# Hazard peak and slow decay of the lognormal lifetime law

A lognormal lifetime has a hazard that rises from zero to one maximum and then falls back to zero, for every width of the distribution. The derivation below locates the maximum, bounds the late-time hazard from both sides, and shows that the decay is slower than $1/t$.

## Premises and conventions

The lifetime $T$ of a transistor is the stress time at which its threshold-voltage shift first reaches a fixed criterion. All transistors of the population see the same constant stress. Two premises are used:

1. $\ln T$ is normally distributed over the population, with mean $\ln t_{50}$ and standard deviation $s>0$.
2. Both $t_{50}$ and $s$ are constants, independent of the time $t$.

Logarithms are natural, and $s$ is a pure number. The standardised log-time is

$$z=\frac{\ln(t/t_{50})}{s},\qquad t=t_{50}\,e^{sz}.$$

The standard normal density, its cumulative function and its upper tail are

$$\varphi(z)=\frac{e^{-z^2/2}}{\sqrt{2\pi}},\qquad \Phi(z)=\int_{-\infty}^{z}\varphi(x)\,dx,\qquad Q(z)=1-\Phi(z).$$

Since $\Phi(0)=1/2$, the time $t_{50}$ is the median lifetime.

## From the distribution to the hazard

The fraction of transistors that have not reached the criterion by time $t$ is $S(t)=Q(z)$. Because $dz/dt=1/(st)$, the lifetime density is

$$f(t)=-\frac{dS}{dt}=\frac{\varphi(z)}{s\,t}.$$

The hazard is the failure rate per surviving transistor,

$$h(t)=\frac{f(t)}{S(t)}=-\frac{d\ln S}{dt}.$$

Here "failure" means reaching the shift criterion. Integrating the last form between two times gives

$$S(t_2)=S(t_1)\exp\left[-\int_{t_1}^{t_2}h(t)\,dt\right].$$

With the ratio $m(z)=\varphi(z)/Q(z)$, the lognormal hazard becomes

$$h(t)=\frac{m(z)}{s\,t}=\frac{m(z)\,e^{-sz}}{s\,t_{50}}.$$

The hazard is thus a product of two factors: $m(z)$, which is set by the normal tail, and $1/(st)$, which comes from converting log-time to time. The shape of $h$ follows from the competition between them.

## Three properties of the tail ratio

**Derivative.** From $\varphi'=-z\varphi$ and $Q'=-\varphi$, the quotient rule gives

$$m'(z)=\frac{-z\varphi}{Q}+\frac{\varphi^2}{Q^2}=m(m-z).$$

**Lower bound.** Let $Z$ be a standard normal variable, restricted to $Z>z$. Its conditional density is $\varphi(x)/Q(z)$ for $x>z$. Since $x\varphi(x)=-\varphi'(x)$,

$$\int_z^\infty x\,\varphi(x)\,dx=\varphi(z),$$

so the conditional mean is $m(z)$. Every value in the conditional distribution exceeds $z$, hence so does the mean:

$$m(z)>z.$$

**Upper bound.** Integration by parts gives the second moment,

$$\int_z^\infty x^2\varphi(x)\,dx=\Big[-x\varphi(x)\Big]_z^\infty+\int_z^\infty\varphi(x)\,dx=z\,\varphi(z)+Q(z).$$

Division by $Q(z)$ yields $1+z\,m(z)$. The conditional variance is therefore

$$\operatorname{Var}(Z\mid Z>z)=1+zm-m^2=1-m(m-z).$$

This variance is positive because the conditional distribution is not concentrated at a single point. Consequently

$$m(m-z)<1.$$

For $z>0$ the lower bound gives $m>z>0$, so $m-z<1/m<1/z$. Together the two bounds read

$$z<m(z)<z+\frac1z\qquad(z>0).$$

## One peak for every width

Taking the logarithm of $h=m(z)e^{-sz}/(s\,t_{50})$ and differentiating with respect to $z$ gives

$$\frac{d\ln h}{dz}=\frac{m'}{m}-s=m(z)-z-s.$$

Define $g(z)=m(z)-z$. The sign of the hazard's slope is the sign of $g(z)-s$. The properties above determine how $g$ behaves:

- Its derivative is $g'=m(m-z)-1=-\operatorname{Var}(Z\mid Z>z)<0$, so $g$ is strictly decreasing.
- Since $m>0$, $g(z)>-z$, so $g\to\infty$ as $z\to-\infty$.
- For $z>0$, $0<g(z)<1/z$, so $g\to0$ as $z\to\infty$.

A continuous function that decreases strictly from infinity to zero takes each positive value $s$ once. There is therefore one solution $z_*$ of

$$\boxed{\frac{\varphi(z_*)}{1-\Phi(z_*)}=z_*+s}$$

For $z<z_*$ the hazard rises, and for $z>z_*$ it falls. The solution is the global maximum, and the hazard is not monotonic for any $s>0$.

The peak time and peak hazard are

$$t_*=t_{50}\,e^{sz_*},\qquad h(t_*)=\frac{z_*+s}{s\,t_*}.$$

The second formula follows by inserting $m(z_*)=z_*+s$ into $h=m/(st)$.

### Where the peak lies

At the median, $Q(0)=1/2$ and $g(0)=2\varphi(0)=\sqrt{2/\pi}$. Because $g$ is decreasing, the peak precedes the median when $s>\sqrt{2/\pi}$, coincides with it at equality, and follows it when $s<\sqrt{2/\pi}$.

The upper bound also limits how late the peak can be. If $z_*>0$, then $s=g(z_*)<1/z_*$, so $sz_*<1$. If $z_*\le0$, the same inequality holds at once. Hence, for every width,

$$t_*<e\,t_{50}.$$

Hazards for three widths, $s$ = 0.5, 1 and 1.5, are compared in the figure, with time in units of $t_{50}$ and hazard in units of $1/t_{50}$. Each curve has a single peak, which follows the median for the smallest width and precedes it for the other two. All three peaks lie before $e\,t_{50}$.

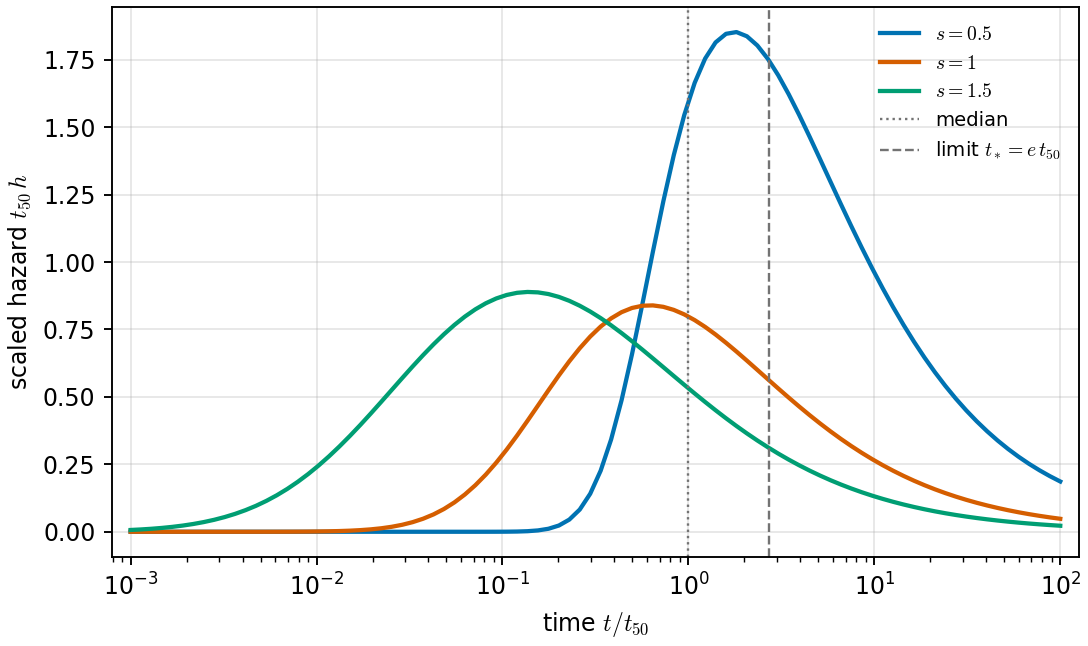

## The two ends of the time axis

At early times $z\to-\infty$ and $Q(z)\to1$. Completing the square in the remaining factors gives

$$\varphi(z)e^{-sz}=\frac{e^{s^2/2}}{\sqrt{2\pi}}\,e^{-(z+s)^2/2}\to0.$$

The hazard therefore starts from zero.

For $t>t_{50}$ the two bounds on $m$ apply. Dividing them by $st$ and inserting $z=\ln(t/t_{50})/s$ gives

$$\frac{\ln(t/t_{50})}{s^2t}<h(t)<\frac{\ln(t/t_{50})}{s^2t}\left[1+\frac{s^2}{\ln^2(t/t_{50})}\right].$$

The bracket tends to 1 as $t\to\infty$. The late-time law is thus

$$\boxed{h(t)\sim\frac{\ln(t/t_{50})}{s^2\,t}}$$

where $\sim$ means that the ratio of the two sides tends to 1. Since $\ln(t/t_{50})/t\to0$, the hazard returns to zero.

## Why the decay is slow

On a log-log plot the slope of the hazard follows from $dz/d\ln t=1/s$:

$$\frac{d\ln h}{d\ln t}=\frac{m(z)-z-s}{s}=-1+\frac{g(z)}{s}.$$

After the peak, $0<g(z)<s$, so this slope lies between $-1$ and 0. It approaches $-1$ from above as $g\to0$. The hazard therefore falls more slowly than $1/t$ at every time after the peak.

The same fact has a direct reading in log-time. The failure rate per survivor and per unit of $\ln t$ is

$$t\,h(t)=\frac{m(z)}{s}.$$

Since $m'=m(m-z)>0$, this rate rises at all times. Survivors fail at an increasing rate per unit of log-time, while after the peak their rate per second decreases. The decrease results from the growing length, in seconds, of each interval of log-time. It does not require the threshold shift of any transistor to recover.

## Numerical illustration: bias-temperature stress of small pMOS transistors

Consider a model population of small pMOS transistors under constant negative bias-temperature stress. The lifetime criterion is a threshold-voltage shift of magnitude 30 mV. The times to this shift are taken as lognormal, with an assumed width $s$ = 1.5 and an assumed median of 10⁷ seconds. The results belong to this model.

**Peak.** Solving $m(z_*)=z_*+s$ numerically gives $z_*$ = −1.31. The peak time is

$$t_*=t_{50}e^{sz_*},$$

which equals 1.39 × 10⁶ seconds, or 0.139 times the median. The peak precedes the median, as required by $s>\sqrt{2/\pi}$. By then, 9.44 % of the population has reached the criterion. The peak hazard is 8.89 × 10⁻⁸ per second.

**Decay.** The formulas for $S$, $h$ and the log-log slope give the following values, with the last two rows at 10 and 100 times the median.

| Time (seconds) | $z$ | Surviving fraction | Hazard (per second) | Log-log slope |
|---|---|---|---|---|
| 1.39 × 10⁶ | −1.31 | 0.906 | 8.89 × 10⁻⁸ | 0 |
| 10⁷ | 0 | 1/2 | 5.32 × 10⁻⁸ | −0.468 |
| 1.00 × 10⁸ | 1.54 | 0.0624 | 1.31 × 10⁻⁸ | −0.711 |
| 1.00 × 10⁹ | 3.07 | 0.00107 | 2.23 × 10⁻⁹ | −0.815 |

In the last row, the late-time formula gives 2.05 × 10⁻⁹ per second. The ratio of the full hazard to this value is 1.09, below the derived upper limit $1+1/z^2$ = 1.11.

**Effect on a projection.** Suppose the hazard at the median were held constant from $t_{50}$ onward. The survival relation would then predict, at 10 times the median, a surviving fraction

$$S=\frac12\exp\left[-h(t_{50})\,(t-t_{50})\right],$$

which equals 0.00417. The lognormal law gives 0.0624. The constant-hazard projection is lower because the lognormal hazard falls throughout this interval, so its integral is smaller than that of the constant hazard.